# Minimum time of two-qubit gates with fast local control

## 1. Premises and statement

Two spins 1/2 carry the spin operators $I_j=\tfrac12\sigma_j\otimes 1$ and $S_j=\tfrac12\,1\otimes\sigma_j$, where $\sigma_x,\sigma_y,\sigma_z=X,Y,Z$ are the Pauli matrices and $Z|0\rangle=|0\rangle$. Write $XX=X\otimes X$, and so on. Set $\hbar=1$, so that Hamiltonians are angular frequencies. Norms of matrices are operator norms.

**P1. Drift.** The system is closed. In the frame rotating with each spin its propagator obeys

$$\dot U=-i\,[H_d+H_c(t)]\,U,\qquad U(0)=1,$$

$$H_d=2\pi J\,I_zS_z=g\,ZZ,\qquad g=\frac{\pi J}{2},\tag{1}$$

with a constant coupling $J>0$ in hertz.

**P2. Controls.** $H_c=u_1I_x+u_2I_y+u_3S_x+u_4S_y$. The $u_i(t)$ are real, independent and piecewise constant, with no bound on their size.

**P3. Phase.** Gates that differ by a global phase are identified. The Hamiltonian is traceless, so $\det U=1$; a target gate $V$ is scaled to $\det V=1$.

**P4. Time.** $V$ is reachable in time $T$ if there is a sequence of controls whose durations tend to $T$ and whose propagators converge to $V$, up to a phase. $T_{\min}$ is the least such $T$.

A *local gate* is an element of $SU(2)\otimes SU(2)$. Define the rotations $R_j(\theta)=e^{-i\theta\sigma_j/2}$ and

$$A(\mathbf a)=\exp[-i(a_xXX+a_yYY+a_zZZ)],\qquad \|\mathbf a\|_1=|a_x|+|a_y|+|a_z|.$$

**Theorem (Khaneja, Brockett, Glaser).** Every two-qubit gate can be written with local gates $K_1,K_2$ as

$$V=e^{i\varphi}K_1A(\mathbf a)K_2,\qquad \frac{\pi}{4}\ge a_x\ge a_y\ge|a_z|.\tag{2}$$

The inequalities define the Weyl chamber. Under P1–P4,

$$T_{\min}=\frac{\|\mathbf a\|_1}{g}=\frac{2\,(|a_x|+|a_y|+|a_z|)}{\pi J}.\tag{3}$$

## 2. The magic basis

The operators $XX$, $YY$, $ZZ$ commute. Choose their common eigenvectors with the phases below; $\lambda_k(\mathbf a)$ is the eigenvalue of $a_xXX+a_yYY+a_zZZ$.

| $k$ | $\sqrt2\,e_k$ | $XX$ | $YY$ | $ZZ$ | $\lambda_k(\mathbf a)$ |
|---|---|---|---|---|---|
| 1 | $\lvert00\rangle+\lvert11\rangle$ | $+1$ | $-1$ | $+1$ | $a_x-a_y+a_z$ |
| 2 | $i(\lvert00\rangle-\lvert11\rangle)$ | $-1$ | $+1$ | $+1$ | $-a_x+a_y+a_z$ |
| 3 | $i(\lvert01\rangle+\lvert10\rangle)$ | $+1$ | $+1$ | $-1$ | $a_x+a_y-a_z$ |
| 4 | $\lvert01\rangle-\lvert10\rangle$ | $-1$ | $-1$ | $-1$ | $-a_x-a_y-a_z$ |

The $\lambda_k$ sum to zero. Conversely, any four real numbers with zero sum fix one vector $\mathbf a$:

$$a_x=\frac{\lambda_1+\lambda_3}{2},\qquad a_y=\frac{\lambda_2+\lambda_3}{2},\qquad a_z=\frac{\lambda_1+\lambda_2}{2}.\tag{4}$$

The eight numbers $\pm\lambda_k$ run through all sign choices in $\pm a_x\pm a_y\pm a_z$. Hence

$$\max_k|\lambda_k(\mathbf a)|=\|\mathbf a\|_1.\tag{5}$$

Let $C$ be complex conjugation in the computational basis, and put $\Theta=-(YY)\,C$. By the table $\Theta e_k=e_k$, so $\Theta$ is complex conjugation in the magic basis. Since $Y\sigma_j^*Y=-\sigma_j$, conjugation by $\Theta$ reverses every $I_j$ and $S_j$. These six Hermitian operators are therefore imaginary, and thus antisymmetric, in the magic basis.

From here on, transposes and real parts refer to that basis. Two facts follow.

- The six matrices $-iI_j,-iS_j$ are real, antisymmetric and linearly independent, so they span the six-dimensional Lie algebra of $SO(4)$. Both groups are connected, so the group of local gates is $SO(4)$.
- The drift is diagonal and the control is antisymmetric:

$$H_d^{T}=H_d,\qquad H_c^{T}=-H_c.\tag{6}$$

## 3. Cartan form and reduction to the chamber

Define $m(V)=V^TV$, a symmetric unitary matrix of determinant 1. The imaginary part of $mm^*=1$ says that the real symmetric matrices $\operatorname{Re}m$ and $\operatorname{Im}m$ commute. One matrix $K_2\in SO(4)$ therefore diagonalises both:

$$m=K_2^TD^2K_2,\qquad D=\operatorname{diag}(e^{-i\lambda_k}).$$

From $\det m=1$, the sum $\sum_k\lambda_k$ is a multiple of $\pi$. Shifting one $\lambda_k$ by that multiple leaves $D^2$ unchanged and makes the sum zero. Then $D=A(\mathbf a)$, with $\mathbf a$ given by (4).

Put $K_1=VK_2^TD^{-1}$. It is unitary, has determinant 1, and satisfies $K_1^TK_1=D^{-1}D^2D^{-1}=1$. So $K_1^T=K_1^\dagger$, which makes $K_1$ real and hence local. Thus $V=K_1A(\mathbf a)K_2$.

Three moves change $\mathbf a$, the difference being absorbed in $K_1$, $K_2$ and the phase.

1. **Shift** one $a_j$ by $\pm\pi/2$. For example, $e^{-i\pi XX/2}=i\,R_x(\pi)\otimes R_x(\pi)$ is local up to a phase.
2. **Exchange** two components, by conjugating with a $\pi/2$ rotation of both spins about the third axis.
3. **Reverse** the signs of two components, by conjugating with a $\pi$ rotation of one spin about the third axis.

Move 1 brings each $|a_j|$ to at most $\pi/4$. Move 2 orders the moduli. Move 3 makes $a_x$ and $a_y$ non-negative. This proves (2).

## 4. The time (3) is sufficient

**Local gates cost no time.** Let $G$ be a real combination of $I_x,I_y,S_x,S_y$, and apply $H_c=G/\varepsilon$ for a time $\varepsilon$. Duhamel's formula gives

$$e^{-i(G+\varepsilon H_d)}-e^{-iG}=-i\varepsilon\int_0^1e^{-i(1-s)G}\,H_d\,e^{-is(G+\varepsilon H_d)}\,ds.$$

The exponentials are unitary and $\|H_d\|=g$, so

$$\big\|e^{-i(G+\varepsilon H_d)}-e^{-iG}\big\|\le g\varepsilon.\tag{7}$$

By Euler's decomposition into rotations about $x$, $y$, $x$, any local gate is a product of three factors $e^{-iG}$. In a product of unitaries the total error is at most the sum of the errors of the factors. Duration and error therefore both vanish as $\varepsilon\to0$.

**The drift supplies the rest.** Free evolution for a time $\tau$ gives $e^{-ig\tau ZZ}$. Take the local gates

$$L_x=R_y(\tfrac\pi2)\otimes R_y(\tfrac\pi2),\qquad L_y=R_x(\tfrac\pi2)\otimes R_x(\tfrac\pi2),\qquad L_z=1.$$

They satisfy $L_j\,ZZ\,L_j^\dagger=\sigma_j\otimes\sigma_j$. If $a_z<0$, take $L_z=R_x(\pi)\otimes1$ instead, which turns $ZZ$ into $-ZZ$. The three terms in the exponent of $A$ commute, so

$$A(\mathbf a)=\prod_{j=x,y,z}L_j\,e^{-iH_d\tau_j}L_j^\dagger,\qquad \tau_j=\frac{|a_j|}{g}.\tag{8}$$

Adding the three delays gives $T_{\min}\le\|\mathbf a\|_1/g$.

## 5. No shorter time is possible

**Step 1: the controls cancel in $\dot m$.** Let $m(t)=U^TU$ for an arbitrary control, and $H=H_d+H_c$. By (1) and (6),

$$\dot m=-i\,U^T(H^T+H)\,U=-2i\,U^TH_dU=-2i\,m\,U^\dagger H_dU,\tag{9}$$

where the last step uses $U^T=mU^\dagger$.

**Step 2: the eigenphases have a speed limit.** On each interval of constant control, $m(t)$ is unitary and analytic in $t$. By Rellich's theorem for analytic families of normal matrices, its eigenvalues $\mu_k=e^{-2i\theta_k}$ and orthonormal eigenvectors $v_k$ can be chosen analytic there, including at crossings. Join the branches at the switching times, so that each $\theta_k(t)$ is continuous. Since $m(0)=1$, take $\theta_k(0)=0$.

Differentiate $mv_k=\mu_kv_k$ and multiply by $v_k^\dagger$. A unitary matrix obeys $v_k^\dagger m=\mu_kv_k^\dagger$, so the terms in $\dot v_k$ cancel and $\dot\mu_k=v_k^\dagger\dot m\,v_k$. Insert (9) and divide by $-2i\mu_k$:

$$\dot\theta_k=w_k^\dagger H_d\,w_k,\qquad w_k=Uv_k.$$

The $w_k$ are orthonormal, and $H_d$ has eigenvalues $\pm g$. Therefore

$$|\dot\theta_k|\le g,\qquad \sum_k\dot\theta_k=\operatorname{tr}H_d=0.$$

**Step 3: integrate.** At the final time $T$ the $\theta_k$ sum to zero and obey $|\theta_k|\le gT$. By (4) they equal $\lambda_k(\mathbf b)$ for some vector $\mathbf b$. By (5),

$$\|\mathbf b\|_1\le gT,\qquad m(U)\ \text{has the eigenvalues}\ e^{-2i\lambda_k(\mathbf b)}.\tag{10}$$

For a sequence of controls as in P4, the vectors $\mathbf b$ are bounded, so a subsequence converges. The characteristic polynomial is continuous in the matrix. Hence (10) also holds for the limiting propagator $W$.

**Step 4: compare with the target.** By (2), $W=e^{i\varphi}K_1A(\mathbf a)K_2$ for some phase $\varphi$, and $\det W=1$ requires $e^{4i\varphi}=1$. Thus

$$m(W)=(-1)^p\,K_2^TA(\mathbf a)^2K_2,\qquad p\in\{0,1\},$$

with eigenvalues $(-1)^pe^{-2i\lambda_k(\mathbf a)}$. Relabel the $\theta_k$ so that the two lists of eigenvalues match term by term; by (5) this leaves $\|\mathbf b\|_1$ unchanged. Then, with integers $n_k$,

$$\lambda_k(\mathbf b)-\lambda_k(\mathbf a)=\pi n_k+\frac{\pi p}{2}.$$

Equation (4) gives $b_x-a_x=\frac\pi2(n_1+n_3+p)$. In the same way $b_y-a_y$ and $b_z-a_z$ are integer multiples of $\pi/2$.

**Step 5: use the chamber.** For each $j$, either $b_j=a_j$ or

$$|b_j|\ge\frac\pi2-|a_j|\ge|a_j|,$$

because $|a_j|\le\pi/4$. Summing over $j$ and using (10),

$$gT\ge\|\mathbf b\|_1\ge\|\mathbf a\|_1.$$

Together with Section 4 this proves (3). ∎

## 6. CNOT and SWAP

**CNOT.** The projector on $|11\rangle$ is $\frac14(1-Z)\otimes(1-Z)$, so the controlled-$Z$ gate is

$$e^{-i\pi(1-Z)\otimes(1-Z)/4}=e^{-i\pi/4}\,[R_z(-\tfrac\pi2)\otimes R_z(-\tfrac\pi2)]\,e^{-i\pi ZZ/4}.$$

Conjugating the second spin with $R_y(\frac\pi2)$ turns $Z$ into $X$. With the first spin as control,

$$\mathrm{CNOT}=e^{-i\pi/4}\,[R_z(-\tfrac\pi2)\otimes R_y(\tfrac\pi2)R_z(-\tfrac\pi2)]\;e^{-i\pi ZZ/4}\;[1\otimes R_y(-\tfrac\pi2)].\tag{11}$$

After an exchange of components, $\mathbf a=(\frac\pi4,0,0)$, and $T_{\min}=1/(2J)$.

**SWAP.** This gate is $+1$ on $e_1,e_2,e_3$ and $-1$ on $e_4$. For $\mathbf a=(\frac\pi4,\frac\pi4,\frac\pi4)$ the table gives $\lambda_1=\lambda_2=\lambda_3=\pi/4$ and $\lambda_4=-3\pi/4$. Hence $A(\mathbf a)=e^{-i\pi/4}\,\mathrm{SWAP}$, and $T_{\min}=3/(2J)$. In the chamber $\|\mathbf a\|_1\le3\pi/4$, so no two-qubit gate needs longer.

**The reduction must come first.** For $A(\frac{3\pi}8,\frac\pi8,\frac\pi{16})$, direct use of (8) takes $9/(8J)$. Shifting $a_x$ by $-\pi/2$ and reversing the signs of $a_x$ and $a_z$ gives $(\frac\pi8,\frac\pi8,-\frac\pi{16})$, so $T_{\min}=5/(8J)$.

The plot below compares the two times for $A(a_x,\frac\pi8,\frac\pi{16})$ as $a_x$ runs from $0$ to $\pi$. They agree up to $a_x=\pi/4$; beyond that the direct time keeps growing, while $T_{\min}$ falls again and repeats with the period $\pi/2$ of the shift. Along this family $T_{\min}$ stays between $3/(8J)$ and $7/(8J)$, well below the SWAP time $3/(2J)$.

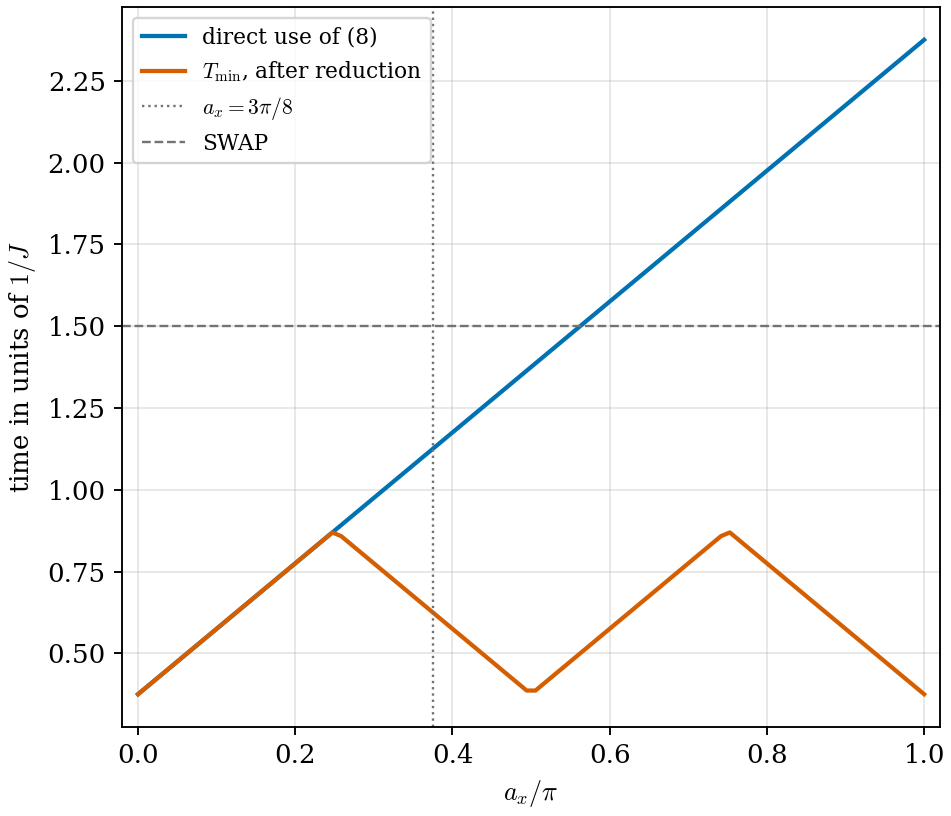

## 7. Illustration: a model H–C pair

Model the ¹H–¹³C pair of chloroform by (1), with the proton as $I$, the carbon as $S$ and an assumed coupling $J$ = 215 Hz. The results below are the model's. The eigenphases move at most at $g$ = 338 rad/s.

| Gate | Chamber vector $\mathbf a$ | $T_{\min}$ | $T_{\min}$ in ms |
|---|---|---|---|
| CNOT | $(\pi/4,\,0,\,0)$ | $1/(2J)$ | 2.33 |
| $A(3\pi/8,\pi/8,\pi/16)$ | $(\pi/8,\,\pi/8,\,-\pi/16)$ | $5/(8J)$ | 2.91 |
| SWAP | $(\pi/4,\,\pi/4,\,\pi/4)$ | $3/(2J)$ | 6.98 |

To write the CNOT with the controls of P2, insert in (11)

$$R_z(-\tfrac\pi2)=R_x(\tfrac\pi2)R_y(-\tfrac\pi2)R_x(-\tfrac\pi2),\qquad R_y(\tfrac\pi2)R_z(-\tfrac\pi2)=R_x(-\tfrac\pi2)R_y(\tfrac\pi2).$$

In time order the sequence is:

1. $R_y(-\frac\pi2)$ on the carbon;
2. free evolution for $1/(2J)$;
3. $R_x(-\frac\pi2)$ on the proton and $R_y(\frac\pi2)$ on the carbon;
4. $R_y(-\frac\pi2)$ on the proton and $R_x(-\frac\pi2)$ on the carbon;
5. $R_x(\frac\pi2)$ on the proton.

Give each pulse the amplitude $|u_i|=2\pi\nu_1$, with an assumed nutation frequency $\nu_1$ = 25 kHz. Each of the four pulse intervals lasts $\varepsilon=1/(4\nu_1)$ = 0.0100 ms, and the sequence lasts 2.37 ms. By (7) its propagator differs in norm from $e^{i\pi/4}\,\mathrm{CNOT}$ by at most $4g\varepsilon=\pi J/(2\nu_1)$ = 0.0135. As $\nu_1\to\infty$ this error vanishes and the duration falls to the minimum, 2.33 ms.